# The transmon ladder and its anharmonicity

**Conventions.** A junction with Josephson energy $E_J>0$ is shunted by the total capacitance $C_\Sigma$. The operator $n$ counts the Cooper pairs that have crossed the junction, and $\varphi$ is the phase difference, with $[\varphi,n]=i$. The charging energy is the single-electron one, $E_C=e^2/(2C_\Sigma)$. Levels are numbered $m=0,1,2,\dots$, and $E_{m,m+1}=E_{m+1}-E_m$. The anharmonicity is $\alpha=E_{12}-E_{01}$.

**Premises.** The circuit is superconducting, with no quasiparticles and no loss. The ratio $E_J/E_C$ is large at fixed $m$.

## Problem 1: From the circuit to an oscillator

**Lecturer:** Write down the Hamiltonian, expand the cosine to fourth order, and diagonalise the quadratic part.

### Solution

**Lecturer:** The charge is $2en$ in magnitude, so the capacitor stores $(2en)^2/(2C_\Sigma)=4E_Cn^2$. The junction adds $-E_J\cos\varphi$:

$$H=4E_Cn^2-E_J\cos\varphi .$$

**Student:** What about an offset charge? Then the first term is $4E_C(n-n_g)^2$.

**Lecturer:** For large $E_J/E_C$ we take the low states to be confined to the well around $\varphi=0$ and let $\varphi$ run over the whole line. There $n=-i\,d/d\varphi$, and the substitution $\psi=e^{in_g\varphi}\chi$ turns $(n-n_g)\psi$ into $e^{in_g\varphi}n\chi$. The offset is gone.

**Student:** On a circle, $\psi$ must be periodic. Your substitution changes the boundary condition on $\chi$.

**Lecturer:** It does, and confinement to one well is the premise that lets us drop that condition. Problem 5 tests it on the circle. Now expand:

$$H\simeq 4E_Cn^2-E_J+\frac{E_J}{2}\varphi^2-\frac{E_J}{24}\varphi^4 .$$

Set

$$\varphi=\sqrt{\xi}\,(a+a^\dagger),\qquad n=\frac{a-a^\dagger}{2i\sqrt{\xi}},\qquad \xi=\sqrt{\frac{2E_C}{E_J}},$$

with $[a,a^\dagger]=1$. This gives $[\varphi,n]=i$. Since $E_J\xi^2=2E_C$, both quadratic terms carry the factor $E_C/\xi$:

$$4E_Cn^2+\frac{E_J}{2}\varphi^2=\frac{E_C}{\xi}\left[(a+a^\dagger)^2-(a-a^\dagger)^2\right]=\frac{4E_C}{\xi}\left(a^\dagger a+\frac12\right).$$

The oscillator quantum is therefore

$$\hbar\omega_p=\frac{4E_C}{\xi}=\sqrt{8E_JE_C},$$

and $\xi$ is the variance of $\varphi$ in the oscillator ground state.

## Problem 2: The quartic shift

**Lecturer:** Find the first-order shift of level $m$ due to $-E_J\varphi^4/24$.

### Solution

**Student:** I object before we start. The quartic potential falls to $-\infty$ at large $|\varphi|$. Which bound states are we shifting?

**Lecturer:** The discrete low levels of the full cosine on the circle. We expand their energies in powers of $\xi$, and the quartic term in first order supplies one coefficient of that expansion. We never diagonalise the truncated potential.

Let $X=a+a^\dagger$. Then

$$-\frac{E_J}{24}\varphi^4=-\frac{E_J\xi^2}{24}X^4=-\frac{E_C}{12}X^4 .$$

**Student:** So $E_J$ cancels from the prefactor?

**Lecturer:** Yes. A larger $E_J$ raises the quartic coefficient in proportion to $E_J$, while the narrower wavefunction lowers $\xi^2$ in proportion to $1/E_J$.

For the expectation value, apply $X^2$ once:

$$X^2|m\rangle=\sqrt{m(m-1)}\,|m-2\rangle+(2m+1)|m\rangle+\sqrt{(m+1)(m+2)}\,|m+2\rangle .$$

Because $X^2$ is Hermitian, $\langle m|X^4|m\rangle$ is the squared norm of this vector:

$$\langle m|X^4|m\rangle=m(m-1)+(2m+1)^2+(m+1)(m+2)=6m^2+6m+3 .$$

The shift is $-(E_C/12)(6m^2+6m+3)$.

## Problem 3: The ladder

**Lecturer:** Assemble the levels and read off $E_{01}$, $\alpha$ and the leading relative anharmonicity.

### Solution

**Lecturer:** Adding the constant, the oscillator energy and the shift gives

$$E_m=-E_J+\sqrt{8E_JE_C}\left(m+\frac12\right)-\frac{E_C}{12}\left(6m^2+6m+3\right).$$

The difference of neighbouring shifts is $-(E_C/12)(12m+12)$, so

$$E_{m,m+1}=\sqrt{8E_JE_C}-(m+1)E_C .$$

Hence

$$E_{01}=\sqrt{8E_JE_C}-E_C,\qquad E_{12}=\sqrt{8E_JE_C}-2E_C,\qquad \alpha=-E_C .$$

**Student:** You have $-E_C$ twice. Isn't the $-E_C$ in $E_{01}$ already the anharmonicity?

**Lecturer:** No. A common shift of every spacing would leave the ladder evenly spaced. The anharmonicity is the change from one spacing to the next, and it is the term quadratic in $m$ that produces it.

**Student:** Then the relative anharmonicity is $-E_C/(\sqrt{8E_JE_C}-E_C)$.

**Lecturer:** That is the quotient of the two truncated expressions. Its leading term for large $E_J/E_C$ is

$$\frac{\alpha}{E_{01}}\simeq-\left(\frac{8E_J}{E_C}\right)^{-1/2}=-\frac{\xi}{4}.$$

The $-E_C$ in the denominator changes the quotient at order $\xi^2$. At that order the corrections to $\alpha$ enter as well, so we need them before we can claim the next term.

**Student:** So what do I gain or lose by raising $E_J$?

**Lecturer:** At fixed $E_C$, four times the $E_J$ doubles $\sqrt{8E_JE_C}$, leaves the leading $\alpha$ unchanged, and halves the leading relative anharmonicity.

## Problem 4: What the truncation left out

**Student:** You dropped $\varphi^6$, and you stopped at first order in $\varphi^4$. How do I know that neither one changes $\alpha=-E_C$?

**Lecturer:** Make that the problem: find the next correction to $E_{01}$ and $\alpha$.

### Solution

**Lecturer:** The sixth-order term of $-E_J\cos\varphi$ is

$$+\frac{E_J\varphi^6}{6!}=\frac{E_J\xi^3}{6!}X^6=\frac{2\xi E_C}{6!}X^6 .$$

The quartic term in second order gives

$$\frac{E_C^2}{12^2\,\hbar\omega_p}S_m=\frac{\xi E_C}{4\cdot12^2}S_m,\qquad S_m=\sum_{k\ne m}\frac{\langle k|X^4|m\rangle^2}{m-k}.$$

Both are of order $\xi E_C$, so they must be kept together. Applying $X^2$ twice gives the matrix elements

$$\langle m+2|X^4|m\rangle=(4m+6)\sqrt{(m+1)(m+2)},$$

$$\langle m+4|X^4|m\rangle=\sqrt{(m+1)(m+2)(m+3)(m+4)},$$

and the downward elements follow by symmetry. Inserting $X^6=X^2X^4$ gives

$$\langle m|X^6|m\rangle=(2m+1)(6m^2+6m+3)+(4m+6)(m+1)(m+2)+(4m-2)m(m-1).$$

For the three lowest levels:

| $m$ | $\langle m\vert X^6\vert m\rangle$ | $S_m$ |
|---|---|---|
| 0 | 15 | -42 |
| 1 | 105 | -330 |
| 2 | 375 | -1230 |

For $E_{01}$ take the difference of the first two rows. The sextic term contributes $+\xi E_C/4$ and the second-order term $-\xi E_C/2$. For $\alpha$ take row 2 minus twice row 1 plus row 0. The contributions are $+\xi E_C/2$ and $-17\xi E_C/16$. Therefore, through order $\xi E_C$,

$$E_{01}=\sqrt{8E_JE_C}-E_C-\frac{\xi}{4}E_C,\qquad \alpha=-E_C\left(1+\frac{9}{16}\xi\right).$$

**Student:** So the dropped terms do change $\alpha$.

**Lecturer:** They do, by a fraction that vanishes as $\xi\to0$. The value $-E_C$ is the leading term.

**Student:** I would like to see that without perturbation theory.

**Lecturer:** Return to the circle, where $n$ has integer eigenvalues. In that basis $4E_C(n-n_g)^2$ is diagonal, and $-E_J\cos\varphi$ couples neighbouring charges with $-E_J/2$. Keep $n$ from $-30$ to $30$, set $n_g=0$, and diagonalise. At an assumed test ratio $E_J/E_C=$ 5000 the matrix gives $-\alpha/E_C=$ 1.0115, and the formula gives 1.0112.

## Problem 5: A tantalum-pad transmon on sapphire

**Lecturer:** A transmon with tantalum pads on sapphire has $E_C/h=$ 200 MHz. For its junction, assume $E_J/E_C=$ 60. Find $C_\Sigma$, the first two transition frequencies and the anharmonicity, and compare with the full cosine.

### Solution

**Student:** Where do tantalum and sapphire come in?

**Lecturer:** In this Hamiltonian the pads and the substrate act through $C_\Sigma$, and the given $E_C$ fixes it:

$$C_\Sigma=\frac{e^2}{2E_C},$$

which is 96.9 fF. The junction enters through $E_J$. Since that value is assumed, the frequencies below belong to the model.

The assumed ratio gives $E_J/h=$ 12 GHz and $\xi=$ 0.183. The oscillator frequency is

$$\frac{\omega_p}{2\pi}=\frac{\sqrt{8E_JE_C}}{h},$$

or 4.382 GHz. Subtracting $E_C/h$ once gives $E_{01}/h=$ 4.182 GHz, and subtracting it twice gives $E_{12}/h=$ 3.982 GHz. Their difference is $\alpha/h=$ −200 MHz. The leading relative anharmonicity, $-\xi/4$, is −0.0456.

**Student:** And the corrections from Problem 4?

**Lecturer:** Here they are beside the diagonalised charge matrix, again with $n$ from $-30$ to $30$ and $n_g=0$:

| Quantity | Ladder of Problem 3 | With the order-$\xi E_C$ terms | Full cosine |
|---|---|---|---|
| $E_{01}/h$ (GHz) | 4.182 | 4.173 | 4.171 |
| $\alpha/h$ (MHz) | −200.0 | −220.5 | −226.3 |
| $\alpha/E_{01}$ | −0.0478 | −0.0529 | −0.0543 |

The correction brings both $E_{01}$ and $\alpha$ closer to the values of the full cosine.

The plot below shows the spacings $E_{m,m+1}/h$ for $E_C/h=$ 200 MHz, $E_J/E_C=$ 60 and $n_g=0$; the sloping line has meaning only at integer $m$. The oscillator spacing is constant, while that of the ladder from Problem 3 falls by $E_C/h$ at each step. The full cosine lies lower still, and its distance from the ladder grows with $m$.

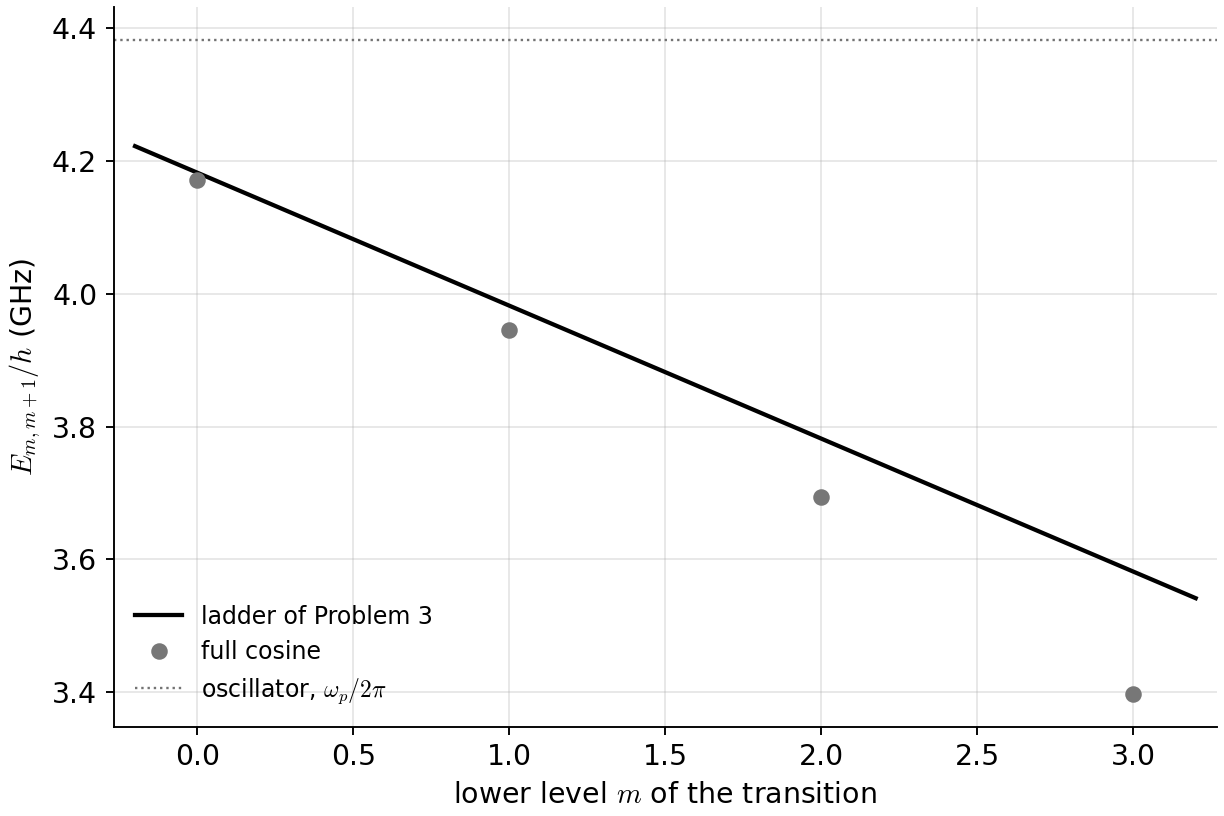

**Student:** You still owe me the offset charge.

**Lecturer:** Set $n_g=1/2$ in the same matrix. The anharmonicity then moves by 55 kHz, less than a thousandth of $E_C/h$. For this model, dropping the periodicity condition costs less in $\alpha$ than truncating the series at $-E_C$.

**Student:** So if I drive at $E_{01}/h$, how far am I from the next transition?

**Lecturer:** By $|\alpha|/h$. The 1–2 transition lies below the drive by 200 MHz in the leading ladder and by 226 MHz in the full cosine. With $\alpha=0$ the two transitions would coincide, and the same drive would be resonant with both.